Title: Exchange enhancement of the band gap in a PPP model of trans-polyacetylene: do I need U?

QUESTION

I describe the π electrons of trans-polyacetylene by a Pariser-Parr-Pople (PPP) model: an infinite chain, one π orbital and one electron per carbon atom, all site energies equal. The nearest-neighbour resonance integrals alternate,

β = −2.4(1 ± 0.07) eV,

with the plus sign on the double bonds (d) and the minus sign on the single bonds (s). Two electrons on the same atom repel with energy U. For electrons on neighbouring atoms I use an assumed repulsion V = 3 eV, and I drop all repulsion at longer range.

I want the gap between the highest occupied and the lowest empty orbital energy in the restricted Hartree-Fock state: both spins share the same orbitals, every atom carries one electron, and the double bonds keep the larger effective hopping. Nobody gave me a value for U.

(a) Does the gap depend on U?
(b) What is the gap without V?
(c) What is the self-consistent gap with V, and how much of it is exchange?

ANSWER

In short: U drops out. The gap is 0.672 eV without V and 1.999 eV with it. The difference, 1.327 eV, is exchange. These are results of the model with the assumed V.

1. The Hamiltonian and its mean field

With zero differential overlap, and energies counted from the common site energy,

H = Σ_r Σ_σ β_r (c†_rσ c_r+1,σ + h.c.) + U Σ_r n_r↑ n_r↓ + V Σ_r (n_r − 1)(n_r+1 − 1).

Here n_r is the electron number on atom r, and β_r is β_d or β_s in turn. Define the bond order as the sum over both spins,

P_r = Σ_σ ⟨c†_rσ c_r+1,σ⟩,

taken real. Each spin contributes P_r/2.

The on-site term: in the restricted state ⟨n_r↑⟩ = ⟨n_r↓⟩ = 1/2, so U n_r↑ n_r↓ becomes (U/2)(n_r↑ + n_r↓) plus a constant. This raises every site by the same U/2.

The Hartree part of V: it is proportional to ⟨n_r⟩ − 1, which is zero on every atom.

The exchange part of V: pairing c†_rσ with c_r+1,σ gives

−V Σ_σ (P_r/2)(c†_rσ c_r+1,σ + h.c.).

It has the form of a hopping term, so it changes β_r to β_r − V P_r/2. Since β_r is negative and the bond orders found below are positive, the magnitudes grow:

t_d = |β_d| + V P_d/2
t_s = |β_s| + V P_s/2.

2. The bands and the gap formula

Let a cell hold atoms A and B joined by a double bond, and let k be the phase change from one cell to the next. Apart from the shift U/2, the Fock matrix has zeros on its diagonal and −g(k) as its AB element, with

g(k) = t_d + t_s e^(−ik).

The orbital energies are U/2 ± |g(k)|, where

|g|² = t_d² + t_s² + 2 t_d t_s cos k.

The lower band is full. Its orbitals have weight 1/2 on A and 1/2 on B, so with two spins each atom carries one electron, as was put in. The smallest |g| lies at k = π and equals t_d − t_s. Hence

gap = 2(t_d − t_s) = 2(|β_d| − |β_s|) + V(P_d − P_s).

The shift U/2 is common to both bands and cancels. U does not enter the bond orders either, because a common shift leaves the orbitals unchanged. That answers (a): no.

For (b), set V = 0. With |β_d| = 2.568 eV and |β_s| = 2.232 eV,

gap(V = 0) = 2(2.568 eV − 2.232 eV) = 0.672 eV.

3. The bond orders

The occupied orbital at k has amplitudes (g/|g|, 1)/√2 on A and B. Summing over both spins and averaging over k gives

P_d = (1/π) ∫₀^π (t_d + t_s cos k)/|g| dk
P_s = (1/π) ∫₀^π (t_s + t_d cos k)/|g| dk.

Now write t_d = t(1 + δ) and t_s = t(1 − δ), with 0 < δ < 1, and put k = 2θ. Then

|g| = 2t √(1 − m sin²θ), with m = 1 − δ².

The sum and difference of the bond orders become

S = P_d + P_s = (4/π) ∫₀^(π/2) cos²θ / √(1 − m sin²θ) dθ
D = P_d − P_s = (4δ/π) ∫₀^(π/2) sin²θ / √(1 − m sin²θ) dθ.

I use the complete elliptic integrals with parameter m:

K(m) = ∫₀^(π/2) dθ / √(1 − m sin²θ)
E(m) = ∫₀^(π/2) √(1 − m sin²θ) dθ.

Since m sin²θ = 1 − (1 − m sin²θ), the integral in D is (K − E)/m. The one in S is K minus this. Therefore

S = (4/π)(E − δ²K)/(1 − δ²)
D = (4δ/π)(K − E)/(1 − δ²).

Both S and D are positive. P_d = (S + D)/2 is then positive as well. So is P_s: it is the derivative of the band average of |g| with respect to t_s. That average is convex in t_s and even in t_s, so its slope is positive for t_s > 0.

4. One equation for δ

Let β₀ = 2.4 eV and δ₀ = 0.07. Half the sum and half the difference of t_d and t_s are

t = β₀ + VS/4
tδ = β₀δ₀ + VD/4.

Multiply the first by δ and subtract it from the second:

β₀(δ − δ₀) = (V/4)(D − δS) = (V/π) δ J(δ),

J(δ) = [(1 + δ²)K − 2E]/(1 − δ²).

This has one root in 0 < δ < 1, and the root exceeds δ₀. To see this, use the integral forms of S and D, which give J = −∫₀^(π/2) cos 2θ / √(1 − m sin²θ) dθ. Pairing θ with π/2 − θ turns this into

J = ∫₀^(π/4) cos 2θ [1/√(1 − m cos²θ) − 1/√(1 − m sin²θ)] dθ.

On this range cos²θ ≥ sin²θ, so the bracket is zero at m = 0 and does not decrease as m grows; inside the range it strictly increases. So J is positive and falls as δ rises, reaching zero at δ = 1. Divide the equation by δ:

β₀(1 − δ₀/δ) = (V/π) J(δ).

The left side rises from −∞ to β₀(1 − δ₀) > 0 while the right side falls to zero, so they cross once. At δ = δ₀ the left side is zero and the right side is still positive, so the crossing lies above δ₀. Exchange strengthens the relative alternation for every V > 0 in this state.

5. Numbers

Solving the equation numerically gives

δ = 0.14980.

At this δ, K = 3.2977 and E = 1.0315. Put back into the equation:

left: β₀(δ − δ₀) = 0.1915 eV
right: (V/π) δ J = 0.1915 eV.

The bond orders are

P_d = 0.8446
P_s = 0.4024
P_d − P_s = 0.4422.

The effective hoppings are

t_d = 2.568 eV + (3 eV)(0.8446)/2 = 3.835 eV
t_s = 2.232 eV + (3 eV)(0.4024)/2 = 2.836 eV.

And the gap is

gap = 0.672 eV + (3 eV)(0.4422)
= 0.672 eV + 1.327 eV
= 1.999 eV.

That answers (c). Exchange supplies 66.4 % of the gap and multiplies the V = 0 value by 2.97.

6. Why self-consistency matters here

Suppose you stop after one step and use the bond orders of the bare hoppings, δ = δ₀. Then P_d − P_s = 0.2723, and the formula gives 1.489 eV. That is lower than the self-consistent result by 0.510 eV. The larger bond-order difference enlarges the hopping difference, which in turn enlarges the bond-order difference, until both sides of the equation in section 4 agree.

Stopping after one step is compared here with full self-consistency, with the gap plotted against V at fixed β₀ = 2.4 eV and δ₀ = 0.07. The one-step gap rises along a straight line, because its bond orders stay those of the bare hoppings. The self-consistent gap lies above it, and the difference grows with V.

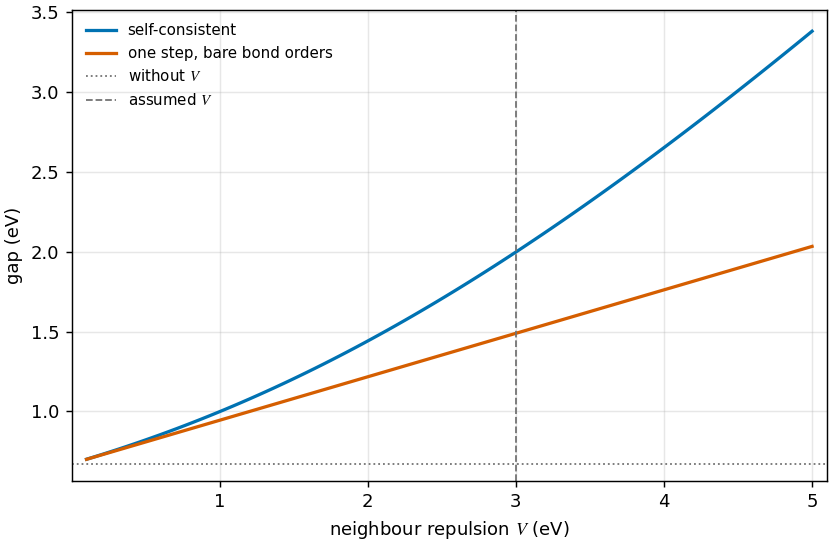

7. A check through the total energy

The factor 1/2 in V P/2 can be checked without the Fock matrix. In a restricted determinant with one electron per atom, the energy per cell is, up to a constant,

W = −2|β_d|P_d − 2|β_s|P_s − (V/2)(P_d² + P_s²).

The last term arises because each spin contributes −V(P/2)² on each bond. Take P_d and P_s as the functions of δ from section 3 and minimise W over δ. The minimum lies at δ = 0.1498, in agreement with the root found above.